## Resonance shift of a ring caused by a waveguide width error

### Premises and conventions

A ring resonator is formed by a strip waveguide closed on itself. The derivation uses these premises.

1. The centreline has length $L$, and $L$ is held fixed. A width error $\delta w$ moves each sidewall by $\delta w/2$, outward for $\delta w>0$, so the centreline stays in place.
2. One guided mode is considered. It is lossless and is not coupled to any other mode or to its counter-propagating partner. Its field varies as $e^{i(\beta s-\omega t)}$, where $s$ is the arc length along the centreline.
3. The round-trip phase comes from propagation alone.
4. The effective index is $n(\lambda,w)=\beta\lambda/2\pi$, where $\lambda$ is the vacuum wavelength and $w$ the waveguide width. It belongs to the bent waveguide and includes the dispersion of the materials. It has continuous first derivatives near the nominal point $(\lambda_0,w_0)$.

Subscripts denote partial derivatives:

$$
n_\lambda=\left(\frac{\partial n}{\partial\lambda}\right)_w,\qquad
n_w=\left(\frac{\partial n}{\partial w}\right)_\lambda .
$$

The derivative $n_w$ therefore compares two widths at the same vacuum wavelength.

### Step 1: the resonance condition

The field must return to itself after one round trip, which requires $\beta L=2\pi m$ with a positive integer $m$, the longitudinal order. With $\beta=2\pi n/\lambda$ this becomes

$$
\Phi(\lambda,w)\equiv\frac{L\,n(\lambda,w)}{\lambda}=m .
$$

The function $\Phi$ is the round-trip phase in units of $2\pi$. Following one resonance while the width changes means keeping $\Phi$ at the same integer $m$.

### Step 2: response of the phase to wavelength

The quotient rule at fixed width gives

$$
\frac{\partial\Phi}{\partial\lambda}
=L\,\frac{\lambda n_\lambda-n}{\lambda^2}
=-\frac{L\,n_g}{\lambda^2},
\qquad n_g\equiv n-\lambda n_\lambda .
$$

The quantity $n_g$ is the group index, defined by $n_g=c\,(\partial\beta/\partial\omega)_w$. To see this, write $\beta=\omega n/c$ and $\lambda=2\pi c/\omega$, so that $\partial\lambda/\partial\omega=-\lambda/\omega$. Then

$$
c\left(\frac{\partial\beta}{\partial\omega}\right)_w
=n+\omega n_\lambda\left(-\frac{\lambda}{\omega}\right)
=n-\lambda n_\lambda .
$$

### Step 3: response of the phase to width

At fixed wavelength and fixed $L$, the width enters $\Phi$ through $n$ alone:

$$
\frac{\partial\Phi}{\partial w}=\frac{L}{\lambda}\,n_w .
$$

### Step 4: the shift at fixed order

Let $n_g\neq0$ at the nominal resonance. Then $\partial\Phi/\partial\lambda\neq0$, and the implicit function theorem provides a unique differentiable branch $\lambda(w)$ through $(\lambda_0,w_0)$ on which $\Phi=m$. Differentiating $\Phi(\lambda(w),w)=m$ along this branch gives

$$
-\frac{L\,n_g}{\lambda^2}\frac{d\lambda}{dw}+\frac{L}{\lambda}\,n_w=0 .
$$

The length $L$ cancels, and

$$
\boxed{\;\frac{d\lambda}{dw}=\frac{\lambda}{n_g}\,n_w,
\qquad
\delta\lambda=\frac{\lambda_0}{n_g}
\left(\frac{\partial n}{\partial w}\right)_{\lambda}\delta w
\quad\text{to first order in }\delta w\;}
$$

with all coefficients taken at $(\lambda_0,w_0)$. For $n_g>0$ and $n_w>0$, a wider strip has a longer resonance wavelength. Since $\nu=c/\lambda$, the corresponding frequency shift is

$$
\delta\nu=-\frac{c}{\lambda_0^2}\,\delta\lambda
=-\frac{\nu_0}{n_g}\,n_w\,\delta w .
$$

### Where the effective index appears

On the resonant branch $n=m\lambda/L$. The total change of the effective index along the branch is therefore

$$
\left(\frac{dn}{dw}\right)_{m}
=\frac{m}{L}\frac{d\lambda}{dw}
=\frac{n}{\lambda}\frac{d\lambda}{dw}
=\frac{n}{n_g}\,n_w .
$$

Solving the middle equality for the wavelength derivative gives an equivalent form,

$$
\frac{d\lambda}{dw}=\frac{\lambda}{n}\left(\frac{dn}{dw}\right)_{m}.
$$

The denominator is thus tied to the derivative in the numerator. The partial derivative at fixed wavelength goes with $n_g$. The total derivative at fixed order goes with $n$, because it already contains the index change caused by the wavelength shift. Combining the partial derivative with $n$ would omit that change and multiply the shift by $n_g/n$.

### Width error that varies around the ring

Let the width be $w(s)=w_0+\varepsilon f(s)$, with $f$ continuous and periodic on the ring. As an additional premise, the mode follows the local width without reflection or mode conversion, and its local effective index is $n(\lambda,w(s))$. The resonance condition becomes

$$
\frac1\lambda\oint n\bigl(\lambda,w_0+\varepsilon f(s)\bigr)\,ds=m .
$$

At $\varepsilon=0$, the derivative of the left side with respect to $\lambda$ is $-Ln_g/\lambda^2$, as in Step 2. Its derivative with respect to $\varepsilon$ is $(n_w/\lambda)\oint f\,ds$. Setting the total derivative to zero gives

$$
\left.\frac{d\lambda}{d\varepsilon}\right|_{\varepsilon=0}
=\frac{\lambda_0}{n_g}\,n_w\,\bar f,
\qquad \bar f=\frac1L\oint f\,ds .
$$

To first order, the mean width error sets the shift. An error with zero mean leaves the resonance in place to this order.

### Finite error in a quadratic index model

A model index with curvature shows what the first-order result leaves out. Let $x=\lambda-\lambda_0$ and $y=w-w_0$, and take

$$
n=n_0+n_\lambda x+n_w y+\tfrac12 n_{ww}y^2+n_{\lambda w}xy ,
$$

where all coefficients are constants. The nominal ring obeys $m\lambda_0=Ln_0$. Dividing the shifted condition $m(\lambda_0+x)=Ln$ by $L$ and subtracting the nominal condition leaves

$$
\frac{n_0}{\lambda_0}x
=n_\lambda x+n_w y+\tfrac12n_{ww}y^2+n_{\lambda w}xy .
$$

Collecting the terms in $x$, with $n_g=n_0-\lambda_0n_\lambda$ at the nominal point, yields

$$
x=\frac{\lambda_0\left(n_w y+\tfrac12n_{ww}y^2\right)}
{n_g-\lambda_0n_{\lambda w}y},
$$

provided the denominator is nonzero. Its term linear in $y$ is the boxed result. The curvature $n_{ww}$ and the mixed derivative $n_{\lambda w}$ enter from second order in $y$.

### Numerical illustration: a model silicon strip ring

A model silicon strip ring has a resonance at 1550 nm with order $m=$ 100. Its strip is uniformly too wide by 1 nm. The quadratic index model is used with the following assumed coefficients, so the results belong to this model.

| Assumed coefficient | Value | Unit |
|---|---:|---|
| $n_0$ | 2.44 | 1 |
| $n_\lambda$ | -1.1 × 10⁻³ | nm⁻¹ |
| $n_w$ | 1.3 × 10⁻³ | nm⁻¹ |
| $n_{ww}$ | -1 × 10⁻⁵ | nm⁻² |
| $n_{\lambda w}$ | 2 × 10⁻⁶ | nm⁻² |

The nominal resonance condition fixes the centreline length $L=m\lambda_0/n_0$ at 63.5 µm. For a circular ring this is a radius of 10.1 µm.

The group index is $n_g=n_0-\lambda_0n_\lambda=$ 4.14. The boxed formula then gives

$\delta\lambda=$ 0.486 nm,

which is a red shift. The frequency shift is $\delta\nu=$ −60.7 GHz.

Using $n_0$ in place of $n_g$ with the same partial derivative would give 0.826 nm, too large by the factor $n_g/n_0=$ 1.70.

The finite-error formula gives $x=$ 0.48462 nm, and its ratio to the first-order shift is 0.99690. For this model and this width error, the first-order formula therefore agrees with the full solution to better than one percent.

The width error $\delta w$ is varied in the plot of the resonance shift, with $\lambda_0=$ 1550 nm and the coefficients of the table held fixed. The boxed formula is tangent to the finite-error curve at $\delta w=0$, and the curve bends below this line on both sides. The line with $n_0$ in place of $n_g$ has the wrong slope already at the origin.

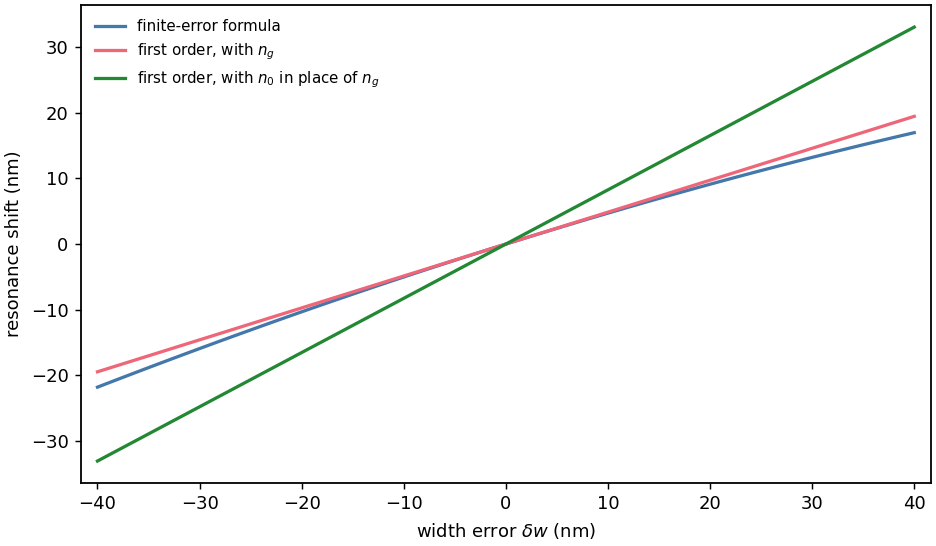

